# Exact error of the linearised radiation coefficient

For a small grey surface at absolute temperature $T_1$ inside large surroundings at $T_2$, I want the radiation coefficient $h_r$ in a form that shows the error of the cubic formula $4\varepsilon\sigma T_m^3$. The result is

$$
h_r = 4\varepsilon\sigma T_m^3\left[1+\frac{(T_1-T_2)^2}{4T_m^2}\right],\qquad T_m=\frac{T_1+T_2}{2}.
$$

The bracket exceeds 1 whenever $T_1\neq T_2$, so the cubic formula evaluated at the arithmetic mean is then too low, by a known factor.

## Premises and conventions

All temperatures in the formulas are absolute and positive. The symbol $\sigma$ is the Stefan–Boltzmann constant. I count the net radiative flux $q$, in power per area of the small surface, as positive when it leaves that surface.

I use these premises:

1. Surface 1 has area $A_1$, is convex, and has one temperature $T_1$. It is opaque, diffuse and grey with emissivity $\varepsilon$, where $0<\varepsilon\le 1$.
2. The surroundings form a closed surface 2 of area $A_2$ at one temperature $T_2$. They are opaque, diffuse and grey with emissivity $\varepsilon_2$, where $0<\varepsilon_2\le 1$.
3. The medium between them neither absorbs, emits nor scatters, and its refractive index is 1.
4. Each surface is uniformly irradiated, so each has one radiosity.
5. "Large surroundings" means the limit $s=A_1/A_2\to 0$.
6. The emissivity $\varepsilon$ has the same value at all temperatures considered.

I define the radiation coefficient by

$$
h_r=\frac{q}{T_1-T_2}\qquad (T_1\neq T_2), \tag{1}
$$

and give it its limiting value at $T_1=T_2$. This is a secant coefficient: multiplied by the full temperature difference, it returns the full flux.

## Step 1: the net flux

Let $J_i$ be the radiosity of surface $i$ (emitted plus reflected flux), $G_i$ its irradiation, and $E_i=\sigma T_i^4$ the black emissive power. By Kirchhoff's law a grey diffuse surface has absorptivity equal to its emissivity. Being opaque, it reflects the rest. Hence

$$
J_1=\varepsilon E_1+(1-\varepsilon)G_1,\qquad
J_2=\varepsilon_2E_2+(1-\varepsilon_2)G_2. \tag{2}
$$

Surface 1 is convex and cannot see itself, so its view factor to the surroundings is $F_{12}=1$. Reciprocity, $A_1F_{12}=A_2F_{21}$, gives $F_{21}=s$. The view factors from surface 2 add to 1, so $F_{22}=1-s$. The irradiations are therefore

$$
G_1=J_2,\qquad G_2=sJ_1+(1-s)J_2. \tag{3}
$$

The net flux leaving surface 1 is $q=J_1-G_1=J_1-J_2$. I insert the first equation of (2) and $G_1=J_2$:

$$
q=\varepsilon E_1+(1-\varepsilon)J_2-J_2=\varepsilon(E_1-J_2). \tag{4}
$$

For the surroundings, (3) gives $G_2=J_2+sq$. The second equation of (2) becomes

$$
J_2=\varepsilon_2E_2+(1-\varepsilon_2)(J_2+sq).
$$

Collecting $J_2$ and dividing by $\varepsilon_2$ yields

$$
J_2=E_2+s\left(\frac{1}{\varepsilon_2}-1\right)q. \tag{5}
$$

I put (5) into (4), divide by $\varepsilon$ and collect $q$:

$$
q=\frac{\sigma(T_1^4-T_2^4)}{\dfrac1\varepsilon+s\left(\dfrac1{\varepsilon_2}-1\right)}. \tag{6}
$$

As $s\to0$ with $\varepsilon_2$ fixed and positive, the second term in the denominator vanishes:

$$
q=\varepsilon\sigma(T_1^4-T_2^4). \tag{7}
$$

The emissivity of the surroundings has dropped out. That is the service done by the premise of large surroundings.

## Step 2: factorising the fourth powers

The difference of fourth powers factorises twice as a difference of squares:

$$
T_1^4-T_2^4=(T_1^2-T_2^2)(T_1^2+T_2^2)
=(T_1-T_2)(T_1+T_2)(T_1^2+T_2^2).
$$

With (7), definition (1) gives

$$
h_r=\varepsilon\sigma(T_1+T_2)(T_1^2+T_2^2). \tag{8}
$$

The right side is continuous at $T_1=T_2$, where it equals $4\varepsilon\sigma T_1^3$. This supplies the limiting value promised after (1).

I now change variables to the mean $T_m$ and the signed difference $D=T_1-T_2$:

$$
T_1=T_m+\frac D2,\qquad T_2=T_m-\frac D2.
$$

The sum is $T_1+T_2=2T_m$. In the sum of squares the cross terms $+T_mD$ and $-T_mD$ cancel:

$$
T_1^2+T_2^2=2T_m^2+\frac{D^2}{2}.
$$

Substitution in (8) gives

$$
h_r=\varepsilon\sigma(2T_m)\left(2T_m^2+\frac{D^2}{2}\right)
=4\varepsilon\sigma T_m^3+\varepsilon\sigma T_mD^2.
$$

Taking out the first term, I obtain

$$
h_r=h_0\left(1+\frac{D^2}{4T_m^2}\right),\qquad h_0=4\varepsilon\sigma T_m^3. \tag{9}
$$

This is the stated result. No power of $D$ has been discarded, so (9) is an identity under the premises.

## Step 3: a second route, which explains the sign

The flux (7) can also be written as an integral of the slope of $\varepsilon\sigma T^4$:

$$
h_r=\frac1D\int_{T_2}^{T_1}4\varepsilon\sigma T^3\,dT. \tag{10}
$$

So $h_r$ is the average of the local slope $4\varepsilon\sigma T^3$ over the interval between the two temperatures. I set $T=T_m+u$ and expand the cube:

$$
\frac1D\int_{-D/2}^{D/2}\left(T_m^3+3T_m^2u+3T_mu^2+u^3\right)du.
$$

The odd powers of $u$ integrate to zero over the symmetric interval. The average of $u^2$ is $D^2/12$. What remains is

$$
T_m^3+3T_m\frac{D^2}{12}=T_m^3+\frac{T_mD^2}{4},
$$

and multiplication by $4\varepsilon\sigma$ reproduces (9).

The cubic formula takes the slope at the centre of the interval in place of the average slope. Since $T^3$ is strictly convex for $T>0$, its average over an interval of nonzero length is larger than its value at the centre. The correction is therefore positive for heating and for cooling alike.

## Step 4: the error in usable forms

It is convenient to introduce the dimensionless contrast

$$
\delta=\frac{T_1-T_2}{T_1+T_2}=\frac{D}{2T_m}.
$$

Then (9) reads $h_r=h_0(1+\delta^2)$. Two percentages can be formed from this, and they have different denominators. Relative to the cubic value, the correction to be added is $\delta^2$. Relative to $h_r$, the shortfall of the cubic formula is

$$
\eta=\frac{h_r-h_0}{h_r}=\frac{\delta^2}{1+\delta^2}
=\frac{(T_1-T_2)^2}{2(T_1^2+T_2^2)}. \tag{11}
$$

The last form follows on multiplying numerator and denominator by $(T_1+T_2)^2$ and using $(T_1+T_2)^2+(T_1-T_2)^2=2(T_1^2+T_2^2)$.

Both temperatures are positive, so $|\delta|<1$ and

$$
h_0\le h_r<2h_0,
$$

with equality on the left when $T_1=T_2$. The cubic formula thus gives more than half of $h_r$ for every pair of positive temperatures.

In absolute terms, the missing coefficient is $\varepsilon\sigma T_mD^2$. The missing flux is this times $D$:

$$
q-h_0D=\varepsilon\sigma T_mD^3. \tag{12}
$$

At fixed $T_m$, doubling the temperature difference multiplies the relative correction $\delta^2$ by 4 and the missing flux by 8.

Equation (11) can be turned round to give a tolerance. Solving it for $\delta^2$ gives $\delta^2=\eta/(1-\eta)$. A permitted shortfall $\eta_{\max}$ below $1/2$ therefore allows

$$
|T_1-T_2|\le 2T_m\sqrt{\frac{\eta_{\max}}{1-\eta_{\max}}}. \tag{13}
$$

The emissivity does not enter (11) or (13), because it multiplies $h_0$ and $h_r$ equally.

## Step 5: the reference temperature matters

The sign of the error belongs to the arithmetic mean. To see this, I ask which temperature $T_*$ makes the cubic formula return $h_r$. Setting $4\varepsilon\sigma T_*^3=h_r$ in (9) gives

$$
T_*=T_m(1+\delta^2)^{1/3}. \tag{14}
$$

For $T_1\neq T_2$ this lies above $T_m$. By (10), $T_*^3$ is the average of $T^3$ between the two temperatures. Since $T^3$ is strictly increasing, $T_*$ lies below the higher of them. A cubic formula evaluated at the hotter temperature is consequently too high, and one evaluated at the colder temperature is too low.

## Step 6: the error in a predicted surface temperature

Suppose that $q>0$ is prescribed, and that radiation carries all of it. The true surface temperature $T_1>T_2$ then satisfies (7). If I use the cubic formula instead, with the mean updated to the unknown surface temperature $T$, the flux it assigns is

$$
\varphi(T)=4\varepsilon\sigma\left(\frac{T+T_2}{2}\right)^3(T-T_2)
=\frac{\varepsilon\sigma}{2}(T+T_2)^3(T-T_2).
$$

Its first two derivatives are

$$
\varphi'(T)=\varepsilon\sigma(T+T_2)^2(2T-T_2),\qquad
\varphi''(T)=6\varepsilon\sigma T(T+T_2).
$$

Both are positive for $T\ge T_2$. By (12), $\varphi(T_1)$ is smaller than $q$. Since $\varphi$ is continuous and rises without bound, there is one solution $T'>T_1$ of $\varphi(T')=q$. A coefficient that is too low leads to a predicted surface that is too hot.

The excess can be bounded. A strictly convex function lies above its tangent at $T_1$, so

$$
q=\varphi(T')>\varphi(T_1)+\varphi'(T_1)(T'-T_1).
$$

I insert (12) for $q-\varphi(T_1)$ and $T_1+T_2=2T_m$ in $\varphi'(T_1)$:

$$
0<T'-T_1<\frac{D^3}{4T_m(2T_1-T_2)}. \tag{15}
$$

## Illustration: a painted outdoor cabinet

I take a convex painted cabinet at 50 °C, with surroundings at −20 °C. The model treats ground and sky together as one large enclosure at the latter temperature and includes no sunlight. The paint is grey, with an assumed emissivity $\varepsilon=$ 0.9. The constant is $\sigma=$ 5.6704 × 10⁻⁸ W/(m² K⁴).

Adding 273.15 to the Celsius readings gives $T_1=$ 323.15 K and $T_2=$ 253.15 K. Hence $T_m=$ 288.15 K, $D=$ 70.00 K and $\delta^2=$ 0.01475.

The coefficients and fluxes are:

| Quantity | Cubic formula at $T_m$ | Full expression |
|---|---:|---:|
| Coefficient, W/(m² K) | 4.884 | 4.956 |
| Net flux, W/m² | 341.9 | 346.9 |

The correction to add to the cubic value is 1.48 percent of that value. The shortfall relative to $h_r$ is 1.45 percent. The missing flux from (12) is 5.04 W/m².

For a permitted shortfall $\eta_{\max}=$ 0.01, (13) allows a difference of 57.9 K at this mean temperature. The cabinet's difference is larger, so the cubic formula misses that tolerance here.

The shortfall $\eta$ rises ever more steeply with the temperature difference, reaches the permitted 1 percent at 57.9 K, and is above it at the cabinet's 70 K. The curve shows (11) against $T_1-T_2$, with the mean temperature held at $T_m=$ 288.15 K.

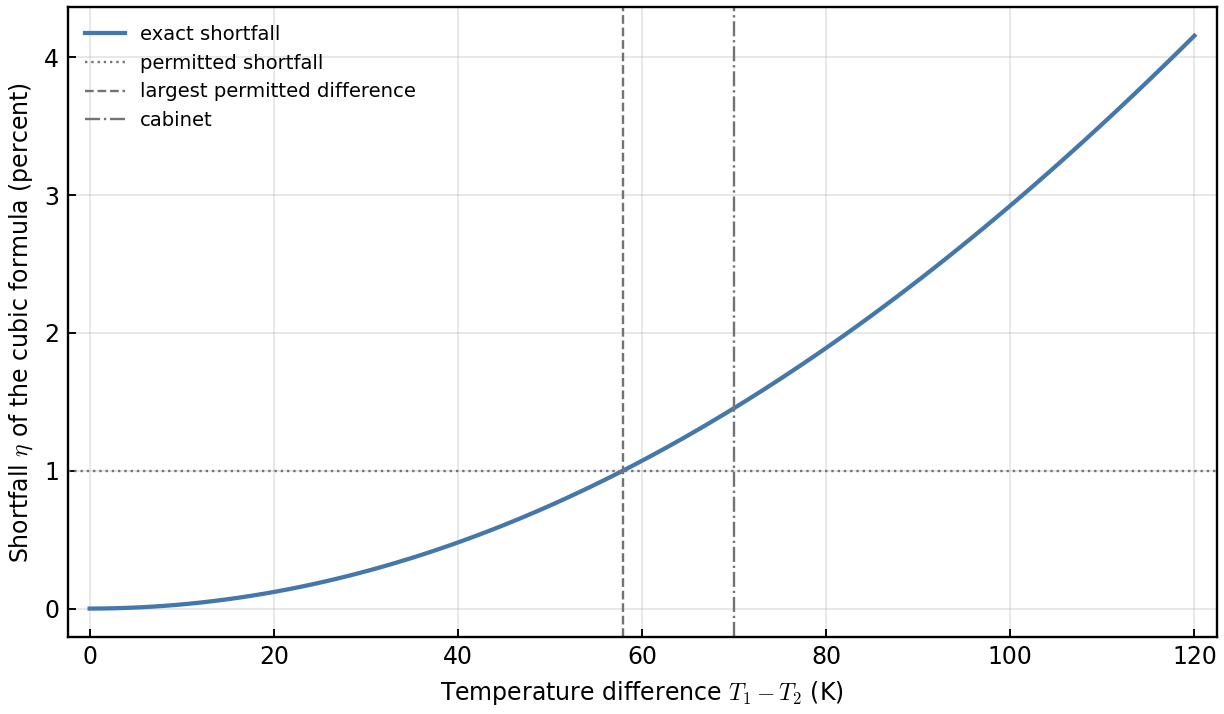

The reference temperature (14) is $T_*=$ 289.56 K. Putting the cabinet temperature $T_1$ into the cubic formula instead makes the coefficient too high by 39.0 percent. Putting in $T_2$ makes it too low by 33.2 percent.

Finally, I prescribe the flux $q$ of the last column and let radiation carry all of it. The cubic formula with its updated mean then predicts a cabinet 0.754 K hotter than $T_1$, below the bound of 0.757 K from (15).